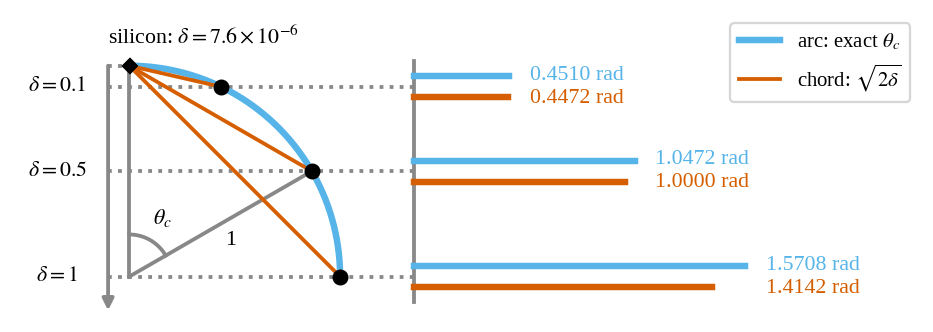

Hi Leila,

Use $\theta_c\simeq\sqrt{2\delta}$ for your silicon mirror. It stays within 1% of the exact critical grazing angle for any $\delta$ from zero up to 0.1, and your $7.6\times10^{-6}$ is far inside that range.

You can check the limit on the drawing. Without absorption, total external reflection ends where $\cos\theta_c=n=1-\delta$, with $n$ the refractive index. On a circle of radius 1, $\delta$ is therefore the drop from the top, and the blue arc down to that level has length $\theta_c$. The orange chord to the same point has length

$$\sqrt{\sin^2\theta_c+\delta^2}=\sqrt{2\delta},$$

so the simple formula replaces an arc by its chord.

Now take the top pair of bars on the right and divide their difference by the blue value: that is where my 1% comes from. The same division gives 4.5% for the middle pair and 10% for the bottom one. These three cases are geometric tests, not silicon at other X-ray energies.

For small $\delta$ the fractional error is about $\delta/12$, so it shrinks in proportion to $\delta$, while the angle shrinks only as $\sqrt\delta$. At the black diamond, arc and chord have merged. There the formula gives 3.90 mrad, with a fractional error of about $6\times10^{-7}$. Rounding $\delta$ to two digits can already shift the angle by 0.3%, so if you need a better number, look for a better $\delta$ and keep the formula.

The sign of the error also suits you. A chord is shorter than its arc, so $\sqrt{2\delta}$ always falls slightly below the true limit. Absorption is a separate matter: it rounds the edge, so set the mirror some way below $\theta_c$ if you need high reflectivity.

Best,
Tomasz